# Off-cut offset of a channelled implant: what transverse spread does to it

A channelled implant in an off-cut wafer follows the crystal axis, so the doped column leans. If every ion stops on the axis direction through its entry point, the edge of the column is displaced by $z\tan\delta$ at depth $z$. This page drops the condition "on the axis direction", derives the first correction, and evaluates it for a model of Al implanted along the c axis of 4H-SiC with an off-cut of 8°, down to a depth of 2000 nm.

## Conventions and premises

- The surface is the plane $z=0$, and $z$ grows into the wafer. The axis makes the angle $\delta$ with the surface normal and leans towards $+x$.
- The beam is uniform and parallel to the axis.
- The mask is opaque and has zero thickness. Its straight edge lies at $x=0$, perpendicular to the plane that contains the normal and the axis. The opening is $x>0$.
- An ion's net displacement from its entry point has a component $\ell$ along the axis and a component $t$ perpendicular to it, within the $xz$ plane. The third component runs parallel to the mask edge and integrates out.
- The **edge** at depth $z$ is the position $X(z)$ where the concentration is half its value far inside the opening at the same depth.

Resolving the displacement into offset and depth gives

$$x=\ell\sin\delta+t\cos\delta,\qquad z=\ell\cos\delta-t\sin\delta .$$

Eliminating $\ell$ gives the relation used below:

$$x=z\tan\delta+\frac{t}{\cos\delta}.\tag{1}$$

## Where the assumption enters

The simple result sets $t=0$ for every ion. For a straight path of length $R$ along the axis, $\ell=R$. The ion then stops at depth $R\cos\delta$ with offset $R\sin\delta$, and (1) reduces to $x=z\tan\delta$.

The spread of ranges has no influence at this stage. Ions with different $R$ stop at different depths, but all of them stop on the same inclined line. The edge is therefore at $X=z\tan\delta$ whatever the distribution of $R$.

Once $t$ varies, a given depth is reached by ions with different pairs $(\ell,t)$. The range distribution decides which pairs are common, and it enters the offset.

## Deriving the first correction

Let $\ell$ and $t$ be independent. Let $g(\ell)$ be the smooth, positive density of $\ell$, and let $t$ have a Gaussian density $h(t)$ with mean zero and standard deviation $\sigma_T$.

**Step 1: the edge is a median.** The concentration at $(x,z)$ adds the contributions of all entry points in the opening. It is proportional to the number of ions that reach depth $z$ with an offset smaller than $x$. Half the full concentration is thus reached at the median offset of the ions stopping at that depth.

**Step 2: write the condition in $t$.** At fixed $z$, the distance along the axis is $\ell=\ell_0+t\tan\delta$ with $\ell_0=z/\cos\delta$. The median $t_m$ satisfies

$$\int_{-\infty}^{t_m}h(t)\,g(\ell_0+t\tan\delta)\,dt=\frac12\int_{-\infty}^{\infty}h(t)\,g(\ell_0+t\tan\delta)\,dt .$$

**Step 3: expand for small $\sigma_T$.** Hold $g$ fixed and write

$$g(\ell_0+t\tan\delta)=g(\ell_0)\left[1+q\,t\tan\delta+\dots\right],\qquad q=\frac{g'(\ell_0)}{g(\ell_0)} .$$

Terms even in $t$ contribute equally on both sides of $t=0$. The linear term does not. Since $h'(t)=-t\,h(t)/\sigma_T^2$,

$$\int_{-\infty}^{0}t\,h(t)\,dt=-\sigma_T^2h(0).$$

To leading order the median condition becomes

$$t_m h(0)-q\,\sigma_T^2\tan\delta\;h(0)=0,$$

so $t_m=q\,\sigma_T^2\tan\delta$. Inserting this in (1) gives

$$\boxed{X(z)=z\tan\delta+\sigma_T^2\,\frac{\tan\delta}{\cos\delta}\,\frac{g'(\ell_0)}{g(\ell_0)}+O(\sigma_T^4)}\tag{2}$$

The correction is the transverse variance times the logarithmic slope of the axial profile, times a geometric factor.

## Reading the sign

Where $g$ falls with distance, the correction is negative and the column leans less far than $z\tan\delta$. An ion with $t<0$ is displaced towards smaller $x$ and also gains depth $|t|\sin\delta$. It reaches depth $z$ with a smaller $\ell$, and on the falling side of the profile smaller $\ell$ is more common. These ions pull the median back. On the rising side the argument reverses and the correction is positive.

If $g$ falls as $e^{-\ell/\lambda}$ over a stretch of the profile, the logarithmic slope is $-1/\lambda$ throughout it. The first correction is then the same at each depth in that stretch: the edge stays parallel to the axis but is displaced towards smaller $x$.

## A Gaussian axial profile

Take $g$ Gaussian with mean $L$ and standard deviation $\sigma_L$, and define $\rho=\sigma_T^2/\sigma_L^2$. Then $q=-(\ell_0-L)/\sigma_L^2$, and (2) gives the first correction

$$\Delta_1=-\rho\,\frac{\tan\delta}{\cos\delta}\left(\frac{z}{\cos\delta}-L\right).\tag{3}$$

For this profile the median can also be found without expansion. The product $h(t)\,g(\ell_0+t\tan\delta)$ is itself Gaussian in $t$, so its median is its maximum. Completing the square gives the full correction

$$\Delta=\frac{\Delta_1}{1+\rho\tan^2\delta}.\tag{4}$$

The case $\rho=1$ checks the result. Equation (4) then gives $X=L\sin\delta$ at each depth: the edge is vertical. This follows from symmetry, because a cloud of stopped ions with equal spreads in both directions retains no memory of the axis direction except through the position of its centre.

## Size in the setting

The model uses three assumed parameters: a mean axial distance $L$ = 1600 nm, an axial standard deviation $\sigma_L$ = 300 nm and a transverse standard deviation $\sigma_T$ = 100 nm. They give $\rho$ = 0.111. The Gaussian density is used for $z>0$. The numbers below belong to this model.

| Depth $z$ (nm) | $z\tan\delta$ (nm) | First correction $\Delta_1$ (nm) | Edge with full correction (nm) |
|---|---|---|---|
| 1000 | 140.5 | 9.3 | 149.8 |
| 1500 | 210.8 | 1.3 | 212.2 |
| 2000 | 281.1 | -6.6 | 274.5 |

At 2000 nm the simple offset is 281.1 nm and the first correction is -6.6 nm, a reduction of 2.4 percent. The relative difference between (3) and (4) is set by $\rho\tan^2\delta$ = 0.0022.

Two scalings help when the assumed parameters are replaced:

- At fixed axial profile, doubling $\sigma_T$ multiplies the first correction by four.
- At fixed $\sigma_T$, the correction follows the local decay length $\lambda=-g/g'$. In the model $\lambda$ is 214 nm at the deepest point of the table. Halving $\lambda$ there doubles the correction.

The full correction $\Delta$ from (4) is plotted against depth for $\sigma_T$ = 50, 100 and 200 nm, with the off-cut of 8°, $L$ = 1600 nm and $\sigma_L$ = 300 nm held fixed. All three lines pass through zero at $z=L\cos\delta$ = 1584 nm, with positive corrections at smaller depths and negative ones at greater depths. Each doubling of $\sigma_T$ makes the line nearly four times as steep.

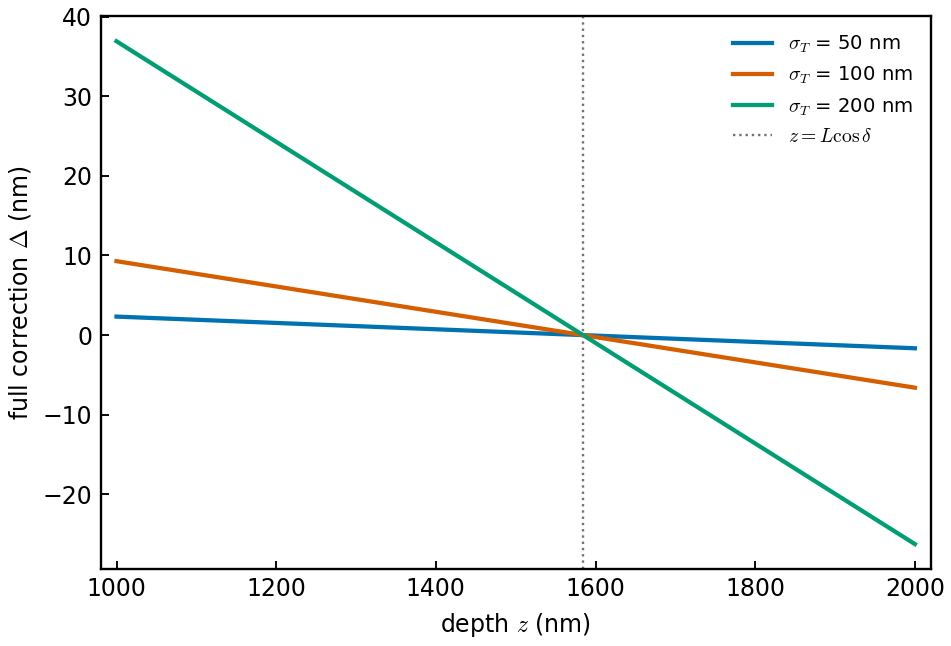

## Using it in a layout

Swapping the open and masked sides replaces the concentration by its full value minus the original one. The half-value position is unchanged, so an isolated edge of either orientation has the same $X(z)$. In a window wide enough for its two edges to be treated separately, the correction moves the column sideways at each depth and leaves its half-value width unchanged.

To apply (2), take the logarithmic slope of the axial profile at $\ell_0=z/\cos\delta$, multiply it by $\sigma_T^2\tan\delta/\cos\delta$, and add the result, with its sign, to $z\tan\delta$.